# Core polarisation: the leading correction to a frozen core

A frozen-core pseudopotential represents the core by an effective potential that does not respond to its surroundings. This derivation allows the core to respond to an electric field. It yields a one-electron tail, a coupling between valence electrons, and coupling to neighbouring ions.

## Premises and conventions

Formulas use Hartree atomic units: $\hbar=m_e=e=4\pi\varepsilon_0=1$. Lengths are in bohr ($a_0$), energies in hartree, and polarisabilities in $a_0^3$. An electron has charge $-1$.

1. The nucleus, of charge $Z$, is fixed at the origin. The $N$ core electrons, at $\mathbf s_k$, have a spherical, non-degenerate ground state.
2. Valence electrons at $\mathbf r_i$ and other ions, taken as point charges $Z_A$ at $\mathbf R_A$, lie outside the core. Exchange with the core is left out.
3. The core adjusts to the instantaneous positions of the external charges. Its energy at fixed positions then acts as a potential energy for the valence electrons.

## Step 1: the field seen by the core

Take an external charge $q$ at $\mathbf R$. Its interaction with the nucleus and core electrons is

$$W=\frac{Zq}{R}-\sum_k\frac{q}{|\mathbf R-\mathbf s_k|}.$$

For $s_k<R$,

$$\frac1{|\mathbf R-\mathbf s_k|}=\frac1R+\frac{\mathbf s_k\cdot\mathbf R}{R^3}+\dots$$

The charge produces the field $\mathbf f=-q\mathbf R/R^3$ at the origin. With the core dipole operator $\mathbf d=-\sum_k\mathbf s_k$,

$$W=\frac{(Z-N)q}{R}-\mathbf d\cdot\mathbf f+\dots$$

The first term is the Coulomb energy of the net core charge. Fields add, so for all external charges

$$\mathbf f=\sum_i\frac{\mathbf r_i}{r_i^3}-\sum_A Z_A\frac{\mathbf R_A}{R_A^3}.$$

The valence term is positive because an electric field points towards a negative charge.

## Step 2: the energy of the relaxed core

A spherical core has $\langle0|\mathbf d|0\rangle=0$, so the dipole term gives no first-order energy. A frozen core therefore misses its effect. Second-order perturbation theory gives

$$\Delta E=-\sum_{n\ne0}\frac{|\langle n|\mathbf d\cdot\mathbf f|0\rangle|^2}{E_n-E_0}=-\frac{\alpha}{2}f^2,$$

$$\alpha=2\sum_{n\ne0}\frac{|\langle n|d_z|0\rangle|^2}{E_n-E_0}.$$

The sum includes the continuum. Spherical symmetry makes $\alpha$ the same for every field direction.

This is the leading correction when all external distances grow by a common factor $\lambda$:

- A multipole term of order $l\ge1$ in $W$ scales as $\lambda^{-(l+1)}$. Its first-order energy vanishes for a spherical core.
- In second order, rotational symmetry prevents different $l$ from mixing. The dipole gives $\lambda^{-4}$ and the quadrupole $\lambda^{-6}$.
- Third and higher orders contain at least three factors, each falling at least as $\lambda^{-2}$. They fall as $\lambda^{-6}$ or faster.

## Step 3: one-electron, two-electron and ion terms

Squaring the total field gives

$$\begin{aligned}
\Delta E={}&-\sum_i\frac{\alpha}{2r_i^4}
-\alpha\sum_{i<j}\frac{\mathbf r_i\cdot\mathbf r_j}{r_i^3r_j^3}\\
&+\alpha\sum_{i,A}Z_A\frac{\mathbf r_i\cdot\mathbf R_A}{r_i^3R_A^3}
-\frac{\alpha}{2}\left|\sum_A Z_A\frac{\mathbf R_A}{R_A^3}\right|^2.
\end{aligned}$$

Each electron pair is counted once. The factor $1/2$ disappears from the pair term because the square contains each cross product twice.

Consider two electrons at the same distance $r$, with no other ions. In the same direction their fields add, and $\Delta E=-2\alpha/r^4$. In opposite directions their fields cancel, and $\Delta E=0$. A sum of fixed spherical one-electron potentials gives the same energy in both cases, so it cannot reproduce this difference. This is a limit on the transferability of such a potential.

## Step 4: cutting off the field inside the core

The outside expansion does not apply at small $r$. Moreover, if a valence orbital is non-zero at the origin, the average of $r^{-4}$ contains $\int_0 r^2r^{-4}\,dr$, which diverges.

As a model, replace each valence electron's field by

$$\frac{\mathbf r_i}{r_i^3}\;\longrightarrow\;g(r_i)\frac{\mathbf r_i}{r_i^3},\qquad g(r)=1-e^{-(r/\rho)^3}.$$

The cutoff radius $\rho$ is a parameter. Since $g\to1$ for $r\gg\rho$, the tail is retained. Near the origin $g\approx(r/\rho)^3$, so the field is linear in $\mathbf r$ and vanishes there.

Keeping the ions outside the cutoff region, the core-polarisation potential is

$$V_{\rm CPP}=-\frac{\alpha}{2}\left|\sum_i g(r_i)\frac{\mathbf r_i}{r_i^3}-\sum_A Z_A\frac{\mathbf R_A}{R_A^3}\right|^2.$$

The one-electron term acquires $g(r_i)^2$, and the pair term acquires $g(r_i)g(r_j)$. Cutting off the field before squaring keeps the total energy correction non-positive.

## Step 5: polarisability of a hydrogenic electron

Consider one 1s electron bound by a charge $\zeta$, with $\psi_0=\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$. A field $f$ along $z$ adds the energy $fz$. Write the first-order change of the orbital as $f\psi_1$. It obeys

$$(H_0-E_0)\psi_1=-z\psi_0.$$

Set $\psi_1=z\,h(r)\psi_0$. Substitution gives

$$h''+\frac{4h'}r-2\zeta h'-\frac{2\zeta h}{r}=2.$$

Try $h=-(a+br)$. The constant terms require $4\zeta b=2$, and the $1/r$ terms require $2\zeta a=4b$. Hence $b=1/(2\zeta)$ and $a=1/\zeta^2$.

For the 1s density, $\langle z^2\rangle=1/\zeta^2$ and $\langle z^2r\rangle=5/(2\zeta^3)$. The second-order energy is therefore

$$f^2\langle\psi_0|z|\psi_1\rangle=-f^2\left(\frac1{\zeta^4}+\frac5{4\zeta^4}\right)=-\frac{9f^2}{4\zeta^4}.$$

Comparison with $-\alpha f^2/2$ gives

$$\alpha_{1s}=\frac{9}{2\zeta^4}.$$

With $\zeta=Z$, this is the bare hydrogenic value $9/(2Z^4)$ per electron.

## Step 6: a screened two-electron core

In a 1s² core, each electron also feels the other. Use the same 1s orbital for both electrons and choose $\zeta$ variationally. The two kinetic energies total $\zeta^2$, and the nuclear attraction totals $-2Z\zeta$.

One electron's charge cloud gives the other the repulsive energy

$$U(r)=\frac1r-\left(\zeta+\frac1r\right)e^{-2\zeta r}.$$

Averaging $U$ over the other 1s density gives $5\zeta/8$. Thus

$$E(\zeta)=\zeta^2-2Z\zeta+\frac58\zeta,\qquad \frac{dE}{d\zeta}=0\;\Rightarrow\;\zeta=Z-\frac5{16}.$$

The response model now treats the two electrons as independent, each bound by this fixed charge $\zeta$. Their second-order energies add, so

$$\alpha_{\rm core}=\frac9{\zeta^4}=\frac9{(Z-5/16)^4}.$$

The ratio to the bare result is $(Z/\zeta)^4$. It exceeds 1 because screening loosens the orbital, and it approaches 1 as $Z$ grows.

## Numerical illustration: the Li⁺ core

For Li⁺, $Z=3$ and the variational charge is $\zeta=$ 2.6875. The B³⁺ core of a boron dopant has the same 1s² configuration with $Z=5$, and serves as a comparison. All values in the table are model results.

| Quantity | Li⁺ | B³⁺ |
|---|---:|---:|
| Bare value per electron, $9/(2Z^4)$ ($a_0^3$) | 0.0556 | 0.00720 |
| Screened value per electron, $9/(2\zeta^4)$ ($a_0^3$) | 0.0863 | 0.00932 |
| Screened value for the core ($a_0^3$) | 0.173 | 0.0186 |
| Screened/bare ratio | 1.55 | 1.29 |

In the same field, the model Li⁺ core gains 9.25 times as much polarisation energy as the model B³⁺ core.

Place one valence electron at an assumed distance of 3 $a_0$ from the Li⁺ core. The tail lowers its energy by 29.0 meV. A second electron at the same distance and in the same direction raises the total lowering to 116 meV. On the opposite side, it reduces the total to zero.

For a single bound valence electron, assume the normalised radial function

$$u(r)=\sqrt{\frac{(2\xi)^5}{24}}\,r^2e^{-\xi r},$$

with $\int_0^\infty u^2dr=1$, an assumed exponent $\xi=$ 0.65 $a_0^{-1}$, and an assumed cutoff radius $\rho=$ 1.0 $a_0$. First-order perturbation theory gives the level shift

$$\Delta\varepsilon=-\frac{\alpha_{\rm core}}2\int_0^\infty\frac{u^2g^2}{r^4}\,dr
=-\frac{\alpha_{\rm core}(2\xi)^4}{48}\int_0^\infty2\xi e^{-2\xi r}g(r)^2\,dr.$$

The model level moves down by 73.4 meV. Setting $g=1$ everywhere would give a lowering of 279 meV. More than half of that uncut value is removed by the cutoff, so the shift depends on the treatment of the core region as well as on $\alpha_{\rm core}$.

The cutoff radius $\rho$ is varied in the plot of the level lowering $-\Delta\varepsilon$, with the exponent fixed at $\xi=$ 0.65 $a_0^{-1}$ and the Li⁺ core polarisability at 0.173 $a_0^3$. The lowering approaches the uncut value for small $\rho$ and falls steadily as $\rho$ grows.

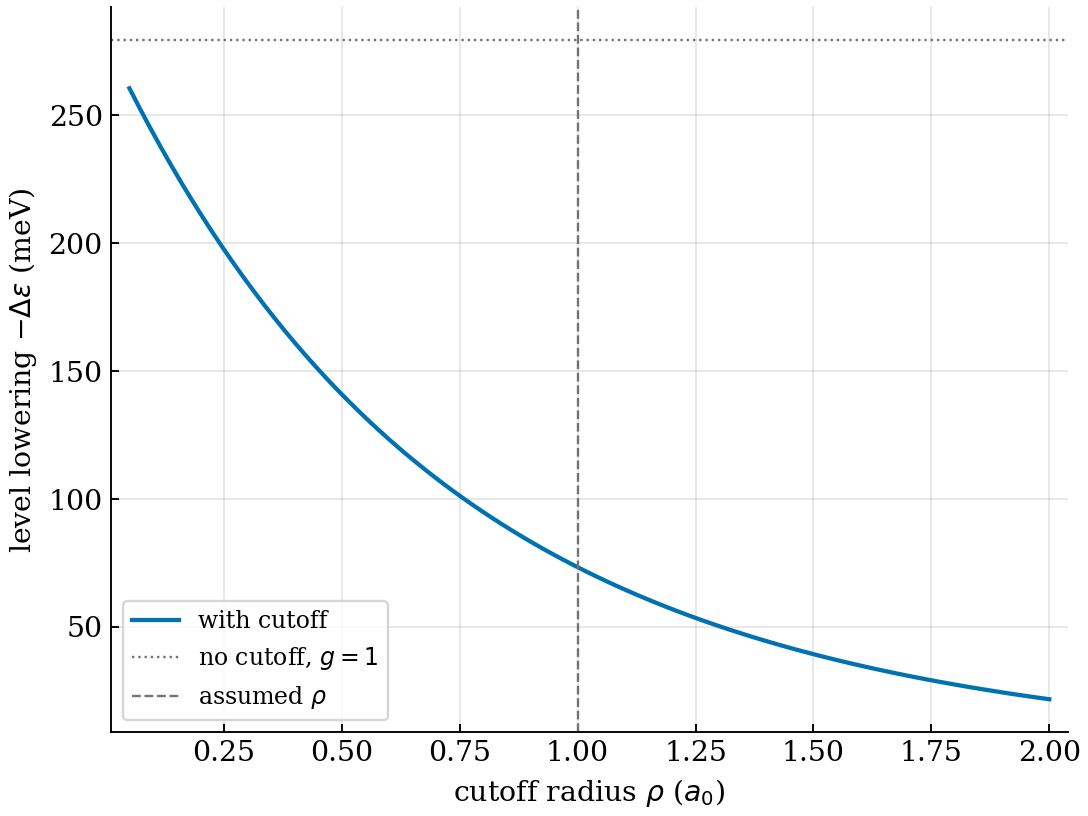

